CELL CAPACITANCE AGAINST SENSE-AMPLIFIER OFFSET: MARGIN COMMENTS

The result. An array has M sense amplifiers. Their offsets are independent Gaussian variables with mean zero and standard deviation s. Each amplifier must read both data states correctly. Let f, with 0 < f < M, be the largest admitted expected number of failing amplifiers. Then the signal

Vs = s √(2 ln(M/f))   (A)

is sufficient. If VDD > 2Vs, a cell capacitance

Cs = Cb / (VDD/(2Vs) − 1)   (B)

on a bitline of capacitance Cb delivers this signal. Each comment below is attached to a phrase of the argument that leads to (A) and (B).

1. At “a cell is connected to a precharged bitline”

This phrase contains the electrical premises.

• The bitline and its reference line are both precharged to VDD/2 and then disconnected from the supply.
• The storage node is at VDD for a stored 1 and at 0 for a stored 0. No charge is lost between writing and sensing.
• Cs and Cb do not depend on voltage. Their far electrodes stay at fixed potentials during the read.
• The access transistor conducts until storage node and bitline have the same potential, and it adds no net charge to them.
• The amplifier decides after this equalisation. The reference line is still at VDD/2.

The capacitance Cb includes everything attached to the bitline except the selected cell, so the input capacitance of the amplifier belongs to it.

2. At “charge sharing gives the signal”

Let the far electrode of the cell capacitor be at Vp and that of the bitline capacitance at Vg. Let V0 be the stored potential and V the common potential after equalisation. Storage node and bitline together form an isolated conductor, so their total charge is the same before and after:

Cb(VDD/2 − Vg) + Cs(V0 − Vp) = Cb(V − Vg) + Cs(V − Vp).

The terms CbVg and CsVp stand on both sides and cancel. What remains is

(Cb + Cs)V = Cb VDD/2 + Cs V0.

Subtracting (Cb + Cs)VDD/2 from both sides and dividing by Cb + Cs gives

V − VDD/2 = (V0 − VDD/2) Cs/(Cb + Cs).   (C)

The plate potential Vp has dropped out. Its value therefore does not affect the signal, provided that it is the same before and after the connection.

3. At “the signal is the same for a 1 and a 0”

Put the two stored potentials into (C). For V0 = VDD the bracket is +VDD/2, and for V0 = 0 it is −VDD/2. The bitline therefore moves by +S or by −S, with

S = (VDD/2) Cs/(Cb + Cs).   (D)

The factor 1/2 comes from the precharge level: the stored potential differs from the bitline potential by half the supply in either state. The symbol S denotes the signal that a given cell delivers. The symbol Vs is kept for the signal that the array is designed to have.

4. At “the amplifier has an offset”

Let d be the bitline potential minus the reference potential. The convention for the offset X is that the amplifier returns 1 if d + X > 0 and 0 if d + X < 0. An amplifier with X > 0 thus favours a 1.

A stored 1 gives d = +S and is read correctly if X > −S. A stored 0 gives d = −S and is read correctly if X < S. Both states are read correctly if

−S < X < S, that is, |X| < S.

The opposite sign convention replaces X by −X. It leaves this condition and the zero-mean Gaussian distribution unchanged. The case |X| = S has probability zero, because X has a continuous distribution, so it may be counted as a failure.

5. At “each amplifier must read both states”

The offset is a fixed property of an amplifier: X is drawn once and is the same for both reads. The failure probability of one amplifier is therefore

p(S) = P(X ≥ S) + P(X ≤ −S).

The sum is an equality for S > 0, since one number X cannot satisfy both conditions. With the Gaussian tail function

Q(z) = (1/√(2π)) ∫ from z to ∞ of exp(−t²/2) dt

and the substitution X = st, each term equals Q(S/s). Symmetry about zero makes them equal, so

p(S) = 2Q(S/s) = erfc(S/(s√2)).   (E)

Two independent draws, one for each read, would give 1 − (1 − Q)² = 2Q − Q² instead. That expression belongs to an offset that is renewed between reads and does not apply here.

6. At “the expected number of failures is Mp”

Give amplifier k an indicator Iₖ, equal to 1 if it fails and 0 if it works. The number of failures is N = I₁ + … + I_M. The expectation of each indicator is p, and expectation is additive, so

E[N] = M p(S).   (F)

Additivity does not require independence. Formula (A) therefore holds as well for correlated offsets, provided that each offset separately has the stated Gaussian distribution.

The count refers to amplifiers. An amplifier that serves many cells and fails for one data state contributes 1 to N, whatever the number of cells on its bitline.

7. At “by the Gaussian tail bound”

The needed inequality is

2Q(z) ≤ exp(−z²/2) for z ≥ 0.   (G)

To prove it, shift the integration variable by t = z + u. Then t² = z² + 2zu + u², and

Q(z) = exp(−z²/2) · (1/√(2π)) ∫ from 0 to ∞ of exp(−zu) exp(−u²/2) du.   (H)

For z ≥ 0 and u ≥ 0 the factor exp(−zu) is at most 1. Replacing it by 1 leaves half of the normalised Gaussian integral, which is 1/2. Hence Q(z) ≤ (1/2) exp(−z²/2), and doubling gives (G).

At z = 0 both sides of (G) equal 1. For z > 0 the inequality is strict, because exp(−zu) is then below 1 for every u > 0.

8. At “the factor 2 of the two states disappears”

The factor 2 is absorbed by the factor 1/2 in the one-sided bound. A weaker one-sided bound would not absorb it. For any λ > 0, Markov's inequality applied to exp(λX) gives

P(X ≥ S) ≤ exp(−λS) E[exp(λX)] = exp(λ²s²/2 − λS).

The exponent is smallest at λ = S/s², where it equals −S²/(2s²). The bound for one side is then exp(−S²/(2s²)), and the sum of both sides is bounded by twice that. This route would require s √(2 ln(2M/f)). The smaller signal in (A) is justified by the direct estimate of the integral in (H).

A related case is an amplifier that has to read one of the two states alone. Its failure probability is Q(S/s) ≤ (1/2) exp(−S²/(2s²)), and for f < M/2 the signal s √(2 ln(M/(2f))) suffices.

9. At “solve for the signal”

Combine (E), (F) and (G) with z = S/s:

E[N] ≤ M exp(−S²/(2s²)).   (I)

It is sufficient that the right side be at most f. The following conditions are equivalent for S > 0:

M exp(−S²/(2s²)) ≤ f
S²/(2s²) ≥ ln(M/f)
S ≥ s √(2 ln(M/f)).

The second line follows by taking logarithms and reversing the sign. The third uses ln(M/f) > 0, which is the premise f < M. The smallest signal that meets the last condition is Vs in (A). Any larger signal also suffices.

If f ≥ M were admitted, there would be nothing to prove, since N cannot exceed M.

10. At “hence the cell capacitance”

The cell must satisfy S ≥ Vs. Insert (D) and multiply by the positive quantity 2(Cb + Cs):

VDD Cs ≥ 2Vs(Cb + Cs).

Collect the terms in Cs:

(VDD − 2Vs) Cs ≥ 2Vs Cb.   (J)

For VDD > 2Vs the bracket is positive, and division preserves the direction of the inequality:

Cs ≥ 2Vs Cb/(VDD − 2Vs) = Cb/(VDD/(2Vs) − 1).

The last form results from dividing numerator and denominator by 2Vs. Equality is formula (B), the smallest capacitance that delivers Vs.

11. At “provided that VDD > 2Vs”

If VDD ≤ 2Vs, the left side of (J) is zero or negative for every positive Cs, while the right side is positive. No cell capacitance then delivers Vs. The reason is visible in (D): the fraction Cs/(Cb + Cs) is below 1, so the signal stays below VDD/2 however large the cell is made.

With (A), the condition on the supply becomes a condition on the array:

ln(M/f) < VDD²/(8s²).

It follows from s √(2 ln(M/f)) < VDD/2 by squaring, which is allowed because both sides are positive, and dividing by 2s².

12. At “this capacitance suffices”

Sufficient does not mean necessary. The smallest signal that meets E[N] ≤ f is found from (E) and (F) without the bound. Let z₀ be the solution of

2Q(z₀) = f/M.   (K)

The function 2Q falls continuously and strictly from 1 at z = 0 towards 0, so there is one solution for 0 < f < M. The necessary and sufficient condition is S ≥ s z₀. By the strict form of (G), 2Q is below f/M at z = √(2 ln(M/f)), so z₀ is smaller than this value. A supply with 2s z₀ < VDD ≤ 2Vs thus fails the condition in comment 11 and can still meet the failure criterion, with a capacitance calculated from s z₀ in place of Vs.

The margin contained in (A) can be bounded. Write z = Vs/s, so that M exp(−z²/2) = f. In (H), use 1 − u²/2 ≤ exp(−u²/2) ≤ 1 together with

∫ from 0 to ∞ of exp(−zu) du = 1/z,
∫ from 0 to ∞ of (u²/2) exp(−zu) du = 1/z³.

Multiplication by 2M exp(−z²/2)/√(2π) = f √(2/π) gives

f √(2/π) (1/z − 1/z³) ≤ E[N] ≤ f √(2/π)/z.   (L)

The design signal therefore leaves an expected number of failures below f by at least the factor z √(π/2), whenever this factor exceeds 1.

13. At “guarantees at most f failures”

The guarantee concerns the expectation of N and not the number found in a particular array. For 0 < p < 1 and independent offsets, even the outcome N = M has the positive probability p^M.

A statement about a single array follows from independence. The probability that every amplifier works is (1 − p)^M, and Bernoulli's inequality gives

P(N = 0) = (1 − p)^M ≥ 1 − Mp ≥ 1 − f.   (M)

This is informative for f < 1. If the offsets are correlated, the first equality is lost, but the conclusion P(N = 0) ≥ 1 − f remains: N is a non-negative integer, so P(N ≥ 1) ≤ E[N] ≤ f.

14. At “all columns are alike”

The derivation used one signal S for all amplifiers. Suppose instead that the cells and bitlines have different, fixed capacitances. For amplifier k, let Sₖ be the smallest signal among its cells. It reads all of them correctly in both states if |Xₖ| < Sₖ, so its failure probability is p(Sₖ). If every Sₖ is at least Vs, then p(Sₖ) ≤ p(Vs), since Q decreases. Summation over k gives E[N] ≤ M p(Vs) ≤ f.

Equation (D) can be written S = (VDD/2)/(1 + Cb/Cs). The signal increases with Cs and decreases with Cb. It is therefore sufficient that the smallest cell capacitance satisfy (B) with the largest bitline capacitance.

15. At “the offset has zero mean”

Let the mean be μ instead, with the same deviation s. The two tails are then unequal:

p(S) = Q((S − μ)/s) + Q((S + μ)/s).

Both arguments are at least (S − |μ|)/s. Since Q decreases, the sum is at most 2Q((S − |μ|)/s). For S ≥ |μ| the bound (G) gives

p(S) ≤ exp(−(S − |μ|)²/(2s²)).

The steps of comment 9 now lead to the sufficient signal |μ| + s √(2 ln(M/f)). A systematic offset is thus added in full to the random part, and (A) is recovered for μ = 0.

16. At “the capacitance grows with the array”

Write (B) as Cs = Cb Vs/(VDD/2 − Vs). At fixed Cb and VDD, its logarithmic derivative is

d ln Cs/d ln Vs = 1 + Vs/(VDD/2 − Vs) = 1 + Cs/Cb.

From (A), ln Vs = ln s + (1/2) ln(2 ln(M/f)), so at fixed s and f

d ln Vs/d ln M = 1/(2 ln(M/f)).

The chain rule gives

d ln Cs/d ln M = (1 + Cs/Cb)/(2 ln(M/f)).   (N)

The same chain rule gives d ln Cs/d ln s = 1 + Cs/Cb. The effect of a small relative change of s is therefore 2 ln(M/f) times that of an equal relative change of M.

17. At “for example”: one million amplifiers

The given values are M = 10⁶, s = 8 mV and VDD = 1.1 V. The design criterion is f = 0.01 expected failing amplifiers per array. The bitline capacitance is an assumed model parameter, Cb = 40 fF, so the capacitances obtained below belong to this model.

First, the logarithm and the normalised signal are

ln(M/f) = 18.42,
Vs/s = √(2 ln(M/f)) = 6.070.

Formula (A) then gives

Vs = 48.56 mV.

Half the supply is 550 mV, which is larger than Vs, so (B) may be used. The ratio VDD/(2Vs) is 11.33, and

Cs = Cb/(VDD/(2Vs) − 1) = 3.873 fF.

For the check, (E) and (F) give the expected number of failures at this signal without the tail bound:

E[N] = M erfc(Vs/(s√2)) = 0.00128.

This is below the admitted f = 0.01. By (M), the probability that all amplifiers of an array read both states correctly is at least 0.99.

The margin can also be expressed as capacitance. Equation (K) has the solution z₀ = 5.731, which corresponds to a signal of 45.85 mV and a cell of 3.637 fF. This is the smallest cell that meets the criterion in the model. The closed formula asks for 3.873 fF, which is 6.5 percent more, and is sufficient.

The expected number of failures E[N] is plotted against the cell capacitance, once from (E) and (F) and once as the upper bound (I), with M = 10⁶, s = 8 mV, VDD = 1.1 V and Cb = 40 fF held fixed. The curve from (E) and (F) falls to the admitted f = 0.01 at 3.637 fF, and the bound reaches it only at 3.873 fF, the capacitance given by (B). The horizontal distance between these two crossings is the margin in capacitance.

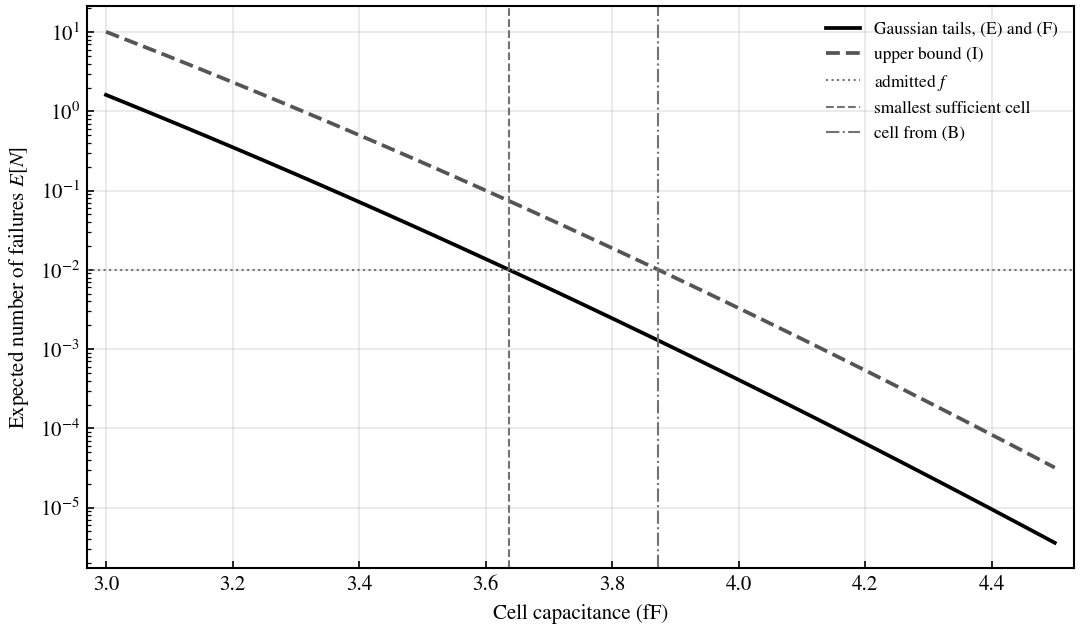

